# How a running crack responds to changes in speed, density and stiffness

## 1. The crack and the question

A straight mode I crack runs at $v$ = 3 km/s through a model of dense alumina. The assumed parameters are Young's modulus $E$ = 400 GPa, Poisson's ratio $\nu$ = 0.25 and density $\rho$ = 4000 kg/m³. The crack consumes an assumed energy $\Gamma$ = 50 J/m² per unit area of advance, both faces counted together. All numerical results belong to this model.

**The question.** One of $v$, $\rho$, $E$ and $\nu$ is changed while the other three are held. In which direction, and by how much, does the energy release rate $G$ change at a given stress intensity factor $K$? How does $K$ change at a given $G$? At each prompt, write down a prediction before reading on.

The premises are these:

- The solid is homogeneous, isotropic and linear elastic, in plane strain, with $0\le\nu<1/2$.
- The tip moves at a constant speed below the shear wave speed, and the field near it is steady in the moving frame.
- The crack faces are free of traction, and the zone that consumes energy is treated as a point.
- $K$ is the instantaneous stress intensity factor of the moving tip. Holding $K$ or $G$ fixed is a condition imposed at the tip.

With the shear modulus $\mu=E/[2(1+\nu)]$, the shear and dilatational wave speeds $c_s$ and $c_d$ obey

$$c_s^2=\frac{\mu}{\rho},\qquad \kappa\equiv\frac{c_s^2}{c_d^2}=\frac{1-2\nu}{2(1-\nu)}.$$

The model has $c_s$ = 6.32 km/s and $c_d$ = 11.0 km/s. Define

$$s=\frac{v^2}{c_s^2}=\frac{2(1+\nu)\rho v^2}{E},\qquad \alpha_d=\sqrt{1-\kappa s},\qquad \alpha_s=\sqrt{1-s}. \tag{1}$$

## 2. The field at the moving tip

Put the origin at the tip, with $x$ along the direction of growth and the crack on $y=0$, $x<0$.

> **Predict.** At rest, the stress ahead of the tip varies as $x^{-1/2}$. Does inertia change this exponent, the opening that accompanies a given stress, or both?

In a steady field $\partial/\partial t=-v\,\partial/\partial x$. The wave equations for the irrotational and the divergence-free parts of the displacement then become Laplace equations in $(x,\alpha_d y)$ and $(x,\alpha_s y)$. They are solved by analytic functions $f(z_d)$ and $g(z_s)$, where $z_d=x+i\alpha_d y$ and $z_s=x+i\alpha_s y$. Mode I symmetry is obtained with $f$ and $g$ real on the positive real axis and

$$u_x=\operatorname{Re}[f+\alpha_s g],\qquad u_y=-\operatorname{Im}[\alpha_d f+g].$$

Hooke's law, with $1+\alpha_s^2=2-s$, gives

$$\sigma_{yy}=-\mu\operatorname{Re}[(2-s)f'+2\alpha_s g'],\qquad \sigma_{xy}=-\mu\operatorname{Im}[2\alpha_d f'+(2-s)g'].$$

The shear stress vanishes ahead of the tip by symmetry and behind it because the faces are free. The choice $g(z)=-2\alpha_d f(z)/(2-s)$ meets both conditions. On the upper side of $y=0$ it leaves

$$\sigma_{yy}=\frac{\mu D}{2-s}\operatorname{Re}f',\qquad u_y=\frac{s\,\alpha_d}{2-s}\operatorname{Im}f, \tag{2}$$

$$D=4\alpha_d\alpha_s-(1+\alpha_s^2)^2. \tag{3}$$

Try $f'=Cz^p$ with real $C$. Free faces require $\cos p\pi=0$, and a bounded displacement requires $p>-1$. The singular term therefore has $p=-1/2$, as it does at rest.

Define $K$ by $\sigma_{yy}=K/\sqrt{2\pi x}$ ahead of the tip, so that $C=(2-s)K/(\sqrt{2\pi}\,\mu D)$. With $f=2C\sqrt z$, the full opening $\delta=2u_y$ at a distance $r$ behind the tip is

$$\delta(r)=8MK\sqrt{\frac{r}{2\pi}},\qquad M=\frac{s\,\alpha_d}{2\mu D}. \tag{4}$$

Inertia leaves the exponent alone and changes $M$, the factor that converts stress intensity into opening.

## 3. From opening to energy

> **Predict.** If the opening doubled at fixed $K$, what would happen to $G$?

The energy release rate is the energy flowing into the tip per unit area of advance,

$$G=\int\left[(W+T)\,n_x-\sigma_{ij}n_j\,\frac{\partial u_i}{\partial x}\right]d\ell. \tag{5}$$

Here $W$ and $T$ are the strain and kinetic energy densities, and repeated indexes are summed. The contour circles the tip from one face to the other and has outward normal $n_j$. For a steady linear elastic field this flux equals Irwin's crack closure integral,

$$G=\lim_{\Delta\to0}\frac{1}{2\Delta}\int_0^\Delta\sigma_{yy}(x)\,\delta(\Delta-x)\,dx.$$

Doubling the opening thus doubles $G$. Insert (4) and use $\int_0^\Delta\sqrt{(\Delta-x)/x}\,dx=\pi\Delta/2$ to obtain $G=MK^2$. Since $1/(2\mu)=(1+\nu)/E$,

$$\boxed{G=MK^2=\frac{1-\nu^2}{E}\,A(v)\,K^2,\qquad A(v)=\frac{v^2\alpha_d}{(1-\nu)\,c_s^2\,D}.} \tag{6}$$

> **Predict.** Both $v^2$ and $D$ vanish at rest. What is the limit of $A$, and on which side of it does a slow crack lie?

Expanding (3) gives

$$D=\frac{s}{1-\nu}-\left[1+\frac{1}{8(1-\nu)^2}\right]s^2+O(s^3).$$

Together with $\alpha_d=1-\kappa s/2+O(s^2)$ this yields

$$A=1+\left[\frac12-\nu+\frac{3}{8(1-\nu)}\right]s+O(s^2). \tag{7}$$

The limit is 1, which recovers the static relation $G=(1-\nu^2)K^2/E$. The bracket is positive, and equals 3/4 for $\nu=1/4$. At the same $K$, a slowly moving crack opens wider and draws more energy than a crack at rest.

The reference crack has $s$ = 0.225, $\alpha_d$ = 0.9618, $\alpha_s$ = 0.8803 and $D$ = 0.2361, so that $A$ = 1.222. Integrating (5) numerically around a circle in the field of Section 2 gives the same value, $A$ = 1.222. The energy balance $G=\Gamma$ requires $K$ = 4.18 MPa√m, compared with 4.62 MPa√m in the limit of zero speed.

## 4. A rule for small changes

Suppose a change multiplies $M$ by a factor $Q$. At fixed $K$, equations (4) and (6) multiply both $G$ and the opening by $Q$. At fixed $G$, they multiply $K$ by $Q^{-1/2}$ and the opening by $Q^{1/2}$. Each part of the question therefore reduces to finding $Q$.

At fixed $\nu$, the quantities $v$, $\rho$ and $E$ enter $A$ through the single combination $s$. Define the sensitivity

$$\eta=\frac{\partial\ln A}{\partial\ln s}=1-\frac{\kappa s}{2\alpha_d^2}-\frac{s}{D}\frac{\partial D}{\partial s},$$

$$\frac{\partial D}{\partial s}=2(2-s)-2\left(\frac{\kappa\alpha_s}{\alpha_d}+\frac{\alpha_d}{\alpha_s}\right).$$

For the reference crack $\eta$ = 0.240, which is positive. Because $s\propto\rho v^2/E$ and $M\propto A/E$,

$$\frac{dM}{M}=2\eta\,\frac{dv}{v}+\eta\,\frac{d\rho}{\rho}-(1+\eta)\,\frac{dE}{E}. \tag{8}$$

## 5. Four changes

### A faster crack

> **Predict.** The speed rises by 10%, to 3.3 km/s. Does $G$ at fixed $K$ rise by more or by less than this percentage?

*Reasoning.* The static prefactor is unchanged and $s$ rises, so $G$ rises. The $v^2$ in the numerator of (6) is cancelled at leading order by $D$, and the remaining local exponent is $2\eta$ = 0.480. This is below 1, so the rise should be smaller than that of the speed. Equation (8) estimates +4.8%.

*Calculation.* Now $s$ = 0.272 and $A$ = 1.288. At fixed $K$, $G$ rises by 5.4%. At fixed $G$, the faster crack has a $K$ that is lower by 2.6%.

### A denser solid

> **Predict.** The density rises by 10%. Density is absent from the static relation. Does it matter here?

*Reasoning.* A higher density lowers both wave speeds, so the same crack speed is a larger fraction of each. The sign is that of a speed increase. Since $s$ is linear in $\rho$ and quadratic in $v$, the first-order effect is half as large: +2.4%.

*Calculation.* With $s$ = 0.247 and $A$ = 1.252, $G$ at fixed $K$ rises by 2.5%. The whole of this change comes from inertia.

### A more compliant solid

> **Predict.** Young's modulus falls by 10%. Is the effect larger or smaller than it would be for a crack at rest?

*Reasoning.* The modulus acts twice. A lower $E$ raises the prefactor $1/E$, and it also lowers the wave speeds, which raises $A$. The two effects have the same sign, so the response exceeds the static one. Equation (8) estimates +12.4%.

*Calculation.* The prefactor alone gives +11.1%. With $s$ = 0.250, $A$ rises to 1.256, and the product of the two factors raises $G$ at fixed $K$ by 14.2%.

### A larger Poisson's ratio

> **Predict.** Poisson's ratio rises to an assumed 0.30 at fixed $E$, $\rho$ and $v$. Find the places where $\nu$ enters, and decide whether they act in the same direction.

*Reasoning.* There are three. The prefactor $1-\nu^2$ falls. The shear modulus falls, which raises $s$ and hence $A$. Finally, $A$ depends on $\nu$ at fixed $s$. By (7) the last two effects vanish as $s\to0$, so for a slow crack the prefactor wins and $G$ falls.

To weigh them at the reference speed, use $\partial\alpha_d/\partial\nu=s/[4(1-\nu)^2\alpha_d]$ and $\partial\ln(\alpha_d/D)/\partial\alpha_d=-(2-s)^2/(\alpha_d D)$, both at fixed $s$. Then

$$\frac{d\ln M}{d\nu}=-\frac{2\nu}{1-\nu^2}+\frac{\eta}{1+\nu}+\left[\frac{1}{1-\nu}-\frac{s(2-s)^2}{4(1-\nu)^2\alpha_d^2D}\right]. \tag{9}$$

The three terms are −0.533, 0.192 and −0.109. Their sum is negative, and multiplying it by the step in $\nu$ estimates a change of -2.3%.

*Calculation.* With $s$ = 0.234, $A$ rises to 1.228, but the prefactor falls by 2.9%. The net result is that $G$ at fixed $K$ falls by 2.5%.

| Change | First-order estimate of $G$ at fixed $K$ | Calculated $G$ at fixed $K$ | Calculated $K$ at fixed $G$ |
|---|---|---|---|
| $v$ up 10% | +4.8% | +5.4% | -2.6% |
| $\rho$ up 10% | +2.4% | +2.5% | -1.2% |
| $E$ down 10% | +12.4% | +14.2% | -6.4% |
| $\nu$ up to 0.30 | -2.3% | -2.5% | +1.3% |

## 6. A large change: the Rayleigh limit

> **Predict.** The speed is raised to 5.7 km/s, still below $c_s$. Extrapolating (8) gives $Q$ = 1.43. Which factor in (6) could overturn this estimate?

*Reasoning.* The denominator $D$ can vanish. To find where, multiply it by the positive quantity $N=4\alpha_d\alpha_s+(2-s)^2$. The square roots drop out, leaving $DN=sP(s)$ with

$$P(s)=16(1-\kappa)-(24-16\kappa)s+8s^2-s^3,\qquad A=\frac{\alpha_dN}{(1-\nu)P}. \tag{10}$$

Here $P(0)>0$ and $P(1)=-1$. Since $\kappa\le1/2$, the slope $P'=-24+16\kappa+16s-3s^2$ is at most $-3$ on $0\le s\le1$. There is therefore one simple root $s_R$ in this interval.

At that root, (2) shows that the whole plane $y=0$ is free of traction for any $f$. A disturbance can then travel along a free surface with no load applied. This is the Rayleigh wave, with speed $c_R=c_s\sqrt{s_R}$. For $\nu=1/4$,

$$P=(4-s)\left(s^2-4s+\tfrac83\right),\qquad s_R=2-\frac{2}{\sqrt3},$$

so the model has $c_R$ = 5.815 km/s. The reference crack runs at 0.516 of this speed and the fast crack at 0.980.

Near the root, $P\simeq|P'(s_R)|(s_R-s)$ and $s_R-s\simeq2s_R(1-v/c_R)$. Thus $A$ diverges as a simple pole:

$$A\simeq\frac{B}{1-v/c_R},\qquad B=\left.\frac{\alpha_dN}{2(1-\nu)\,s\,|P'|}\right|_{s=s_R}. \tag{11}$$

With $B$ = 0.245, the pole predicts $A\approx$ 12.4 and $Q\approx$ 10.1, several times the extrapolated $Q$.

*Calculation.* Equation (6) gives $A$ = 13.3 and $Q$ = 10.9. At fixed $K$, $G$ grows by that factor. At fixed $G=\Gamma$, $K$ drops to 1.26 MPa√m and the opening grows by a factor of 3.30.

As $v\to c_R$, holding $K$ fixed would require an unbounded energy flux. Holding $G$ fixed instead sends $K$ to zero as $\sqrt{1-v/c_R}$. In terms of the field amplitude $C$,

$$G=\frac{\pi\mu C^2s\,\alpha_d\,D}{(2-s)^2}.$$

For finite nonzero $C$ this is zero at $c_R$, and it is negative for $c_R<v<c_s$, where $D<0$. Under the premises of Section 1, a crack that consumes $\Gamma>0$ must run at $v<c_R$.

The factor $A$, which is $G$ divided by its static value at the same $K$, is plotted on a logarithmic scale against $v/c_R$ for $\nu$ = 0.25, together with the expansion (7) and the pole (11). The expansion stays close to the full result up to about the reference speed, where $A$ = 1.222, but it misses the divergence. The pole lies far too low at small speeds and takes over only near $c_R$, where the fast crack has $A$ = 13.3.

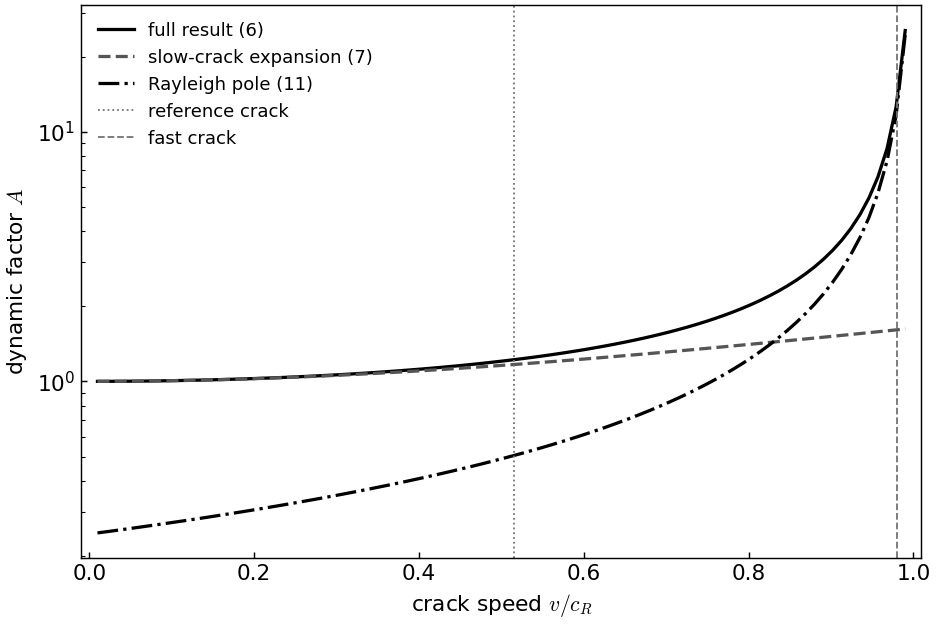

## 7. Two of the changes at higher speed

> **Predict.** At the reference speed, the larger Poisson's ratio lowered $G$ at fixed $K$. Does that sign persist up to the Rayleigh limit?

*Reasoning.* Near the limit, the solid with the lower $c_R$ reaches its pole first. For $\nu$ = 0.30, the root of (10) gives $c_R$ = 5.752 km/s, below the reference value. Its $M$ diverges while that of the reference solid is still finite, so the effect must change sign on the way.

*Calculation.* The two values of $M$ are equal at $v$ = 4.79 km/s. At 5.5 km/s, the same step in $\nu$ raises $G$ at fixed $K$ by 14.5%.

> **Predict.** The density is raised by 10% for the crack at 5.7 km/s. Does $G$ at fixed $K$ rise, as it did at the reference speed?

*Reasoning.* The root $s_R$ is set by $\nu$, so $c_R\propto\rho^{-1/2}$. The Rayleigh speed comes down to the crack speed when the density has risen by the fraction $(c_R/v)^2-1$, here 4.1%. The proposed step is larger and carries the crack past the pole.

*Calculation.* The denser solid has $c_R$ = 5.54 km/s. The crack would have $s$ = 0.893, between $s_R$ and 1, and $A$ = −7.65. With $A$ negative, no real $K$ satisfies $G=\Gamma$, so a steady crack at 5.7 km/s is excluded in the denser model solid.